Water vapour against the loss of an oxide mask

PROBLEM

A model SiO₂ mask stands in a closed gas volume V = 0.01 m³ at T = 1350 K. The initial fill has a hydrogen pressure pH = 10 mbar and contains no SiO. The mask reacts by

SiO₂(s) + H₂(g) = SiO(g) + H₂O(g)

with an assumed standard reaction Gibbs energy ΔG° = 280 kJ/mol at T. The standard pressure is p₀ = 1 bar. Find

(a) the SiO pressure and the loss of SiO₂ in a dry fill,
(b) both quantities when the fill also contains water at pw = 0.01 mbar,
(c) the initial water pressure that cuts the loss to the fraction f = 0.01 of its dry value.

Premises: the gases are ideal, pure solid SiO₂ remains, equilibrium is reached at constant T and V, and no other reaction occurs. All pressures refer to T.

SOLUTION

Step 1. The equilibrium constant

K = exp(−ΔG°/RT) = 1.47 × 10⁻¹¹

Solid SiO₂ has unit activity, so K = (p/p₀)(pH₂O/p₀)/(pH₂/p₀), where p is the SiO pressure.

Pause and predict: if SiO reaches the pressure p, what is the water pressure?

Step 2. The balance

Each SiO molecule comes with one H₂O molecule and uses one H₂ molecule. Hence pH₂O = pw + p and pH₂ = pH − p, which gives

p(pw + p) = K p₀ (pH − p).

Define the pressure pd = √(K p₀ pH) = 0.0383 Pa. The balance requires p² < pd², so p/pH is below pd/pH = 3.8 × 10⁻⁵. We therefore replace pH − p by pH:

p² + pw p − pd² = 0.

Pause and predict: which root can be a pressure?

Step 3. The positive root

The product of the roots is −pd², so one root is positive:

p = [−pw + √(pw² + 4pd²)]/2.

Each mole of SiO removes one mole of SiO₂, so the loss is n = pV/(RT).

Step 4. Part (a), dry fill

With pw = 0, p = pd = 0.0383 Pa. The loss is

n = pd V/(RT) = 3.41 × 10⁻⁸ mol.

Pause and predict: will the added water lower p by a fixed amount or by a factor that depends on pw/pd?

Step 5. Part (b), moist fill

Here pw = 1 Pa and pw/pd = 26.1. The root gives

p = 0.001465 Pa,
n = 1.30 × 10⁻⁹ mol.

The loss is smaller than in the dry fill by a factor of 26.1, and this factor depends on pw/pd.

For pw ≫ pd, the form p = pd²/(pw + p) reduces to p ≈ pd²/pw = K p₀ pH/pw. This gives 0.001467 Pa, which is 0.15 percent above the root.

The curve of the positive root bends from the level dry limit towards the falling moist limit around pw = pd = 0.0383 Pa, and stays below both. It gives the SiO pressure p against the initial water pressure pw, with T = 1350 K, pH = 10 mbar and ΔG° = 280 kJ/mol held fixed.

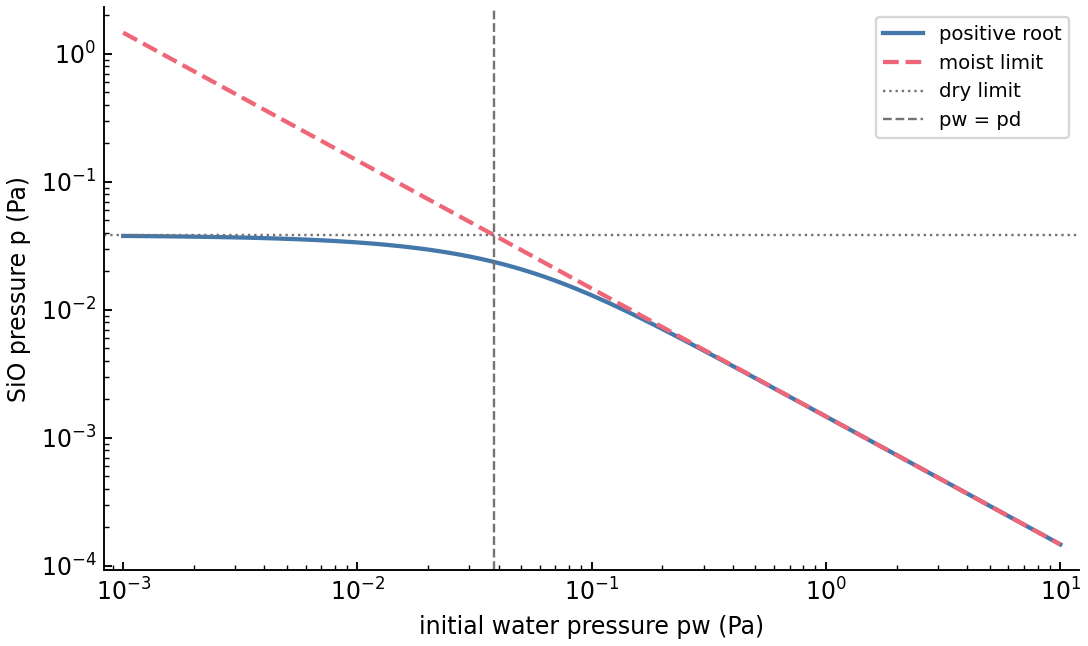

Pause and predict: what does doubling pH do to the loss in each limit?

Dry loss varies as √pH and grows by √2. Loss in the moist limit varies as pH/pw and doubles.

Step 6. Part (c), the water required

At fixed T and V, the loss is proportional to p. Set p = f pd in the quadratic and solve for the water pressure:

pw = pd(1/f − f) = 3.83 Pa = 0.0383 mbar.

ANSWERS FOR THE MODEL

(a) 0.0383 Pa and 3.41 × 10⁻⁸ mol
(b) 0.00146 Pa and 1.30 × 10⁻⁹ mol
(c) 0.0383 mbar of water in the initial fill